# How do the width and speed of an electromigration slit depend on current?

> A slit runs through my Au film at 600 K, with its tip pointing against the force that the electron wind exerts on the atoms. What sets its width? And if I double the current density at the same temperature, how much faster does the tip move?

**Short answer.** Let $F$ be the wind force on an edge atom, $\Omega$ the atomic volume, $\gamma$ the surface energy and $M$ the edge mobility defined below. The width $w$ and the speed $V$ are

$$w=C_w\sqrt{\frac{\Omega\gamma}{F}},\qquad V=\frac{2}{C_w}\,\frac{M F^{3/2}}{\sqrt{\Omega\gamma}}.$$

For the model below, $C_w$ = 4.79. At fixed temperature $F$ is proportional to the current density $j$, so $w\propto j^{-1/2}$ and $V\propto j^{3/2}$. Doubling the current multiplies the speed by 2.83.

The six problems below build this up.

## Premises and conventions

- The slit cuts through the whole film. Its edge walls stand perpendicular to the film plane, so only in-plane curvature enters.
- $\gamma$ and $M$ are the same everywhere on the edge. Atoms move along the edge alone, and stress is left out.
- A continuous conducting underlayer keeps the in-plane electric field uniform, also at the slit. The wind force therefore has the same magnitude $F>0$ and the same direction, $-x$, at every edge atom.
- The tip points along $+x$ and moves along $+x$ at constant speed $V$ without changing shape. The slit is symmetric about $y=0$, and its flanks far behind the tip are flat, at $y=\pm w/2$.
- Arc length $s$ starts at the nose and runs along the upper edge toward the tail. The angle $\psi$ between this direction and $-x$ is $\pi/2$ at the nose and tends to $0$ on the flank. Hence $dy/ds=\sin\psi$.
- Curvature is $\kappa=-d\psi/ds$, which is positive for a circular void.
- The flux $q$ is the volume of atoms passing along the edge per unit time and unit film thickness. It equals $M$ times the force on an atom, with $M=D_s\delta_s/(k_BT)$, where $D_s$ is the surface diffusivity and $\delta_s$ the thickness of the mobile layer.

## Problem 1: the force on an edge atom

*Find the flux along the edge under wind and capillarity.*

**Solution.** Take a circular void of radius $R$ in a film of thickness $H$. Its wall energy is $2\pi R H\gamma$ and its volume is $\pi R^2H$. The energy per unit void volume therefore changes at the rate

$$\frac{d(2\pi RH\gamma)}{d(\pi R^2H)}=\frac{\gamma}{R}.$$

An atom added to the wall shrinks the void by $\Omega$ and changes the energy by $-\Omega\gamma/R$. With $1/R$ replaced by the local curvature, the chemical potential is

$$\mu=\mu_0-\Omega\gamma\kappa .$$

The capillary force along the edge is $-d\mu/ds=\Omega\gamma\,d\kappa/ds$. It pushes atoms toward places of higher $\kappa$. The wind contributes its tangential component $F\cos\psi$, so

$$q=M\left(F\cos\psi+\Omega\gamma\frac{d\kappa}{ds}\right).$$

## Problem 2: one relation between width and speed

*Use conservation of atoms to relate $V$ to $w$.*

**Solution.** As the tip advances, an edge element of height $dy$ sweeps out solid at the rate $V\,dy$ per unit thickness. These atoms must leave along the edge, so $dq=V\,dy$. By symmetry $q=0$ at the nose, where $y=0$. Integration gives

$$q(s)=V\,y(s).$$

On the flat flank $\psi=0$, $d\kappa/ds=0$ and $y=w/2$. Problem 1 then gives $q=MF$, and

$$V=\frac{2MF}{w}.$$

A narrower slit moves faster, because the same flux has less solid to carry away. The flank alone leaves $w$ open, so the second relation must come from the tip.

## Problem 3: the balance at the tip

*Show that the width is a pure number times $\ell=\sqrt{\Omega\gamma/F}$.*

**Solution.** First an estimate. If the curvature changes by about $1/w$ over a length of about $w$, the capillary force is of order $\Omega\gamma/w^2$. Setting it equal to $F$ gives $w\sim\ell$.

Now the full balance. Write $a=w/2$ and insert $V=MF/a$ into $Vy=q$:

$$\frac{y}{a}=\cos\psi+\ell^2\frac{d\kappa}{ds}.$$

Define $u=y/a$, $k=a\kappa$ and $\beta=a^2/\ell^2$. Where $\kappa>0$, $\psi$ can replace $s$ as the coordinate, with $d/ds=-\kappa\,d/d\psi$. A prime denotes $d/d\psi$. Then

$$u=\cos\psi-\frac{kk'}{\beta},\qquad u'=-\frac{\sin\psi}{k}.$$

Differentiating the first equation and inserting the second gives

$$\left(\frac{k^2}{2}\right)''=\beta\sin\psi\left(\frac1k-1\right).$$

The end conditions are:

- flat flank at $\psi=0$: $k=0$ and, since $u=1$, $kk'=0$;
- nose at $\psi=\pi/2$: since $u=0$ and $k\ne0$, $k'=0$.

Neither the equation nor its conditions contain $F$, $\Omega$, $\gamma$ or $M$ apart from $\beta$. A solution at some value of $\beta$ therefore gives

$$w=2\sqrt{\beta}\,\ell$$

with a purely numerical factor.

The constant $k=1$ also solves the differential equation, for every $\beta$. It describes a circular void of radius $a$ drifting at $MF/a$. It has $k=1$ at $\psi=0$, so it fails the flat-flank condition. The flat flanks are what tie the width to $\ell$.

## Problem 4: the numerical factor

*Find a value of $\beta$ that meets all the end conditions.*

**Solution.** Start at the flank with $k\approx b\psi$. The leading terms of the differential equation are $b^2=\beta/b$, so

$$\beta=b^3.$$

This start also describes a flat flank. From $d\psi/ds=-k/a\approx-b\psi/a$, the angle decays as $e^{-bs/a}$.

Next write

$$k=b\psi\sum_{n\ge0}c_n\psi^n,\qquad \left(\sum_{n\ge0}c_n\psi^n\right)^{-1}=\sum_{n\ge0}h_n\psi^n,\qquad c_0=h_0=1.$$

Let $s_n$ be the coefficient of $\psi^n$ in $\sin\psi$. Equating powers for $n\ge1$ gives

$$\frac{(n+1)(n+2)}{2}\sum_{i=0}^{n}c_ic_{n-i}=\sum_{0\le 2j\le n}\frac{(-1)^j h_{n-2j}}{(2j+1)!}-b\,s_n,$$

$$\sum_{i=0}^{n}c_ih_{n-i}=0 .$$

Each order fixes one new $c_n$ and one new $h_n$. The first two coefficients are

$$c_1=-\frac b7,\qquad c_2=-\frac1{13}\left(\frac{5b^2}{49}+\frac16\right).$$

The remaining condition, $k'(\pi/2)=0$, becomes an equation for $b$:

$$\sum_{n\ge0}(n+1)\,c_n\left(\frac{\pi}{2}\right)^n=0 .$$

Keeping terms through $c_6$ gives the root $b$ = 1.79. Stopping at $c_5$ shifts it by less than one part in a thousand. Hence

- $\beta=b^3$ = 5.74,
- $C_w=w/\ell=2b^{3/2}$ = 4.79,
- scaled nose curvature $k(\pi/2)$ = 1.48.

A separate check uses the geometry. Going from flank to nose, $u$ must fall from 1 to 0, so the integral of $\sin\psi/k$ from $0$ to $\pi/2$ must equal 1. The polynomial gives 1.000.

## Problem 5: the speed and its current exponent

*Find $V(j)$ at fixed temperature, then let the current heat the film.*

**Solution.** Insert $w=C_w\sqrt{\Omega\gamma/F}$ into $V=2MF/w$:

$$V=\frac{2}{C_w}\,\frac{MF^{3/2}}{\sqrt{\Omega\gamma}} .$$

One power of $F$ comes from the flux along the flanks. The other half power comes from the narrowing of the slit.

Write the wind force as $F=|Z^*|e\rho j$, with effective valence $Z^*$ and film resistivity $\rho$. With $T$, $Z^*$, $\rho$, $\Omega$ and $\gamma$ fixed, $M$ is fixed too, and

$$V\propto j^{3/2}.$$

Now suppose that Joule heating raises the film by $\Delta T\propto j^2$ above its surroundings, which stay at constant temperature. Let $D_s\propto e^{-Q/k_BT}$, and keep $\delta_s$, $Z^*$, $\rho$, $\Omega$ and $\gamma$ fixed. Then $M\propto e^{-Q/k_BT}/T$, and

$$\frac{d\ln M}{d\ln T}=\frac{Q}{k_BT}-1,\qquad \frac{d\ln T}{d\ln j}=\frac{2\Delta T}{T}.$$

The local current exponent becomes

$$n=\frac{d\ln V}{d\ln j}=\frac32+\left(\frac{Q}{k_BT}-1\right)\frac{2\Delta T}{T}.$$

The exponent $3/2$ thus belongs to a comparison at equal film temperature.

## Problem 6: the film at 600 K

*Find the width and speed of the slit, and the effect of doubling the current.*

**Solution.** The film temperature is 600 K and the current density is 4 × 10¹⁰ A/m². The material parameters are assumed values for a model metal film standing in for the Au film, so the results are the model's and not gold's:

| Assumed parameter | Value |
|---|---|
| atomic volume $\Omega$ | 0.02 nm³ |
| surface energy $\gamma$ | 1 J/m² |
| effective valence magnitude $\lvert Z^*\rvert$ | 5 |
| resistivity $\rho$ | 5 × 10⁻⁸ ohm m |
| surface diffusivity $D_s$ at the film temperature | 10⁻¹² m²/s |
| mobile layer thickness $\delta_s$ | 0.25 nm |

**Force and length.** The wind force is $F=|Z^*|e\rho j$ = 1.60 × 10⁻¹⁵ N. The capillary length is $\ell=\sqrt{\Omega\gamma/F}$ = 112 nm.

**Width.** $w=C_w\ell$ = 535 nm. The radius of curvature at the nose is $w/(2k(\pi/2))$ = 181 nm, smaller than the half-width.

**Speed.** The mobility is $M=D_s\delta_s/(k_BT)$ = 0.0302 m³/(J s). The tip then moves at $V=2MF/w$ = 0.181 nm/s.

At the same film temperature, higher currents give:

| Current density | Width (nm) | Speed (nm/s) |
|---|---|---|
| $j$ | 535 | 0.181 |
| $2j$ | 379 | 0.511 |
| $4j$ | 268 | 1.44 |

Each doubling divides the width by $\sqrt2$ and multiplies the speed by $2^{3/2}$. Four times the current gives half the width and eight times the speed.

**If the current also heats the film.** Assume an activation energy $Q$ of 0.8 eV and let 20 K of the film temperature be Joule heating. The formula of Problem 5 then gives a local exponent $n$ = 2.46 in place of $3/2$. To see the $3/2$ law in this model, the surroundings must be cooled as the current rises, so that the film itself stays at 600 K.

The current density $j$ is varied on logarithmic axes, with the film either held at 600 K or heated by the current above surroundings fixed at 580 K; $Q$ and the parameters in the table of assumed values are held fixed, except that $D_s$ follows the film temperature. At constant film temperature the speed follows a straight line of slope $3/2$. The curve with Joule heating crosses this line at 4 × 10¹⁰ A/m², where both films are at 600 K, and becomes steadily steeper as the current rises.

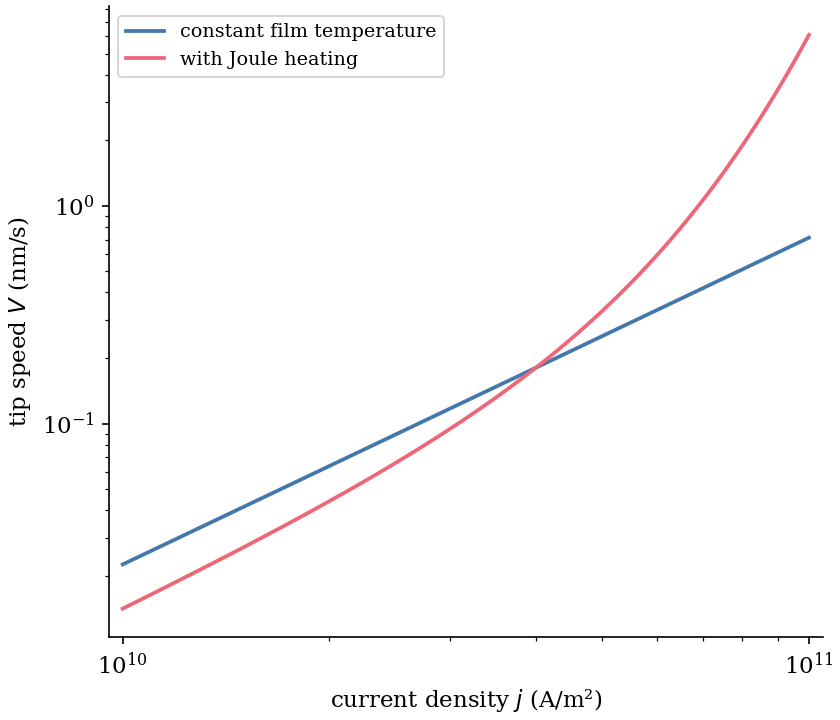

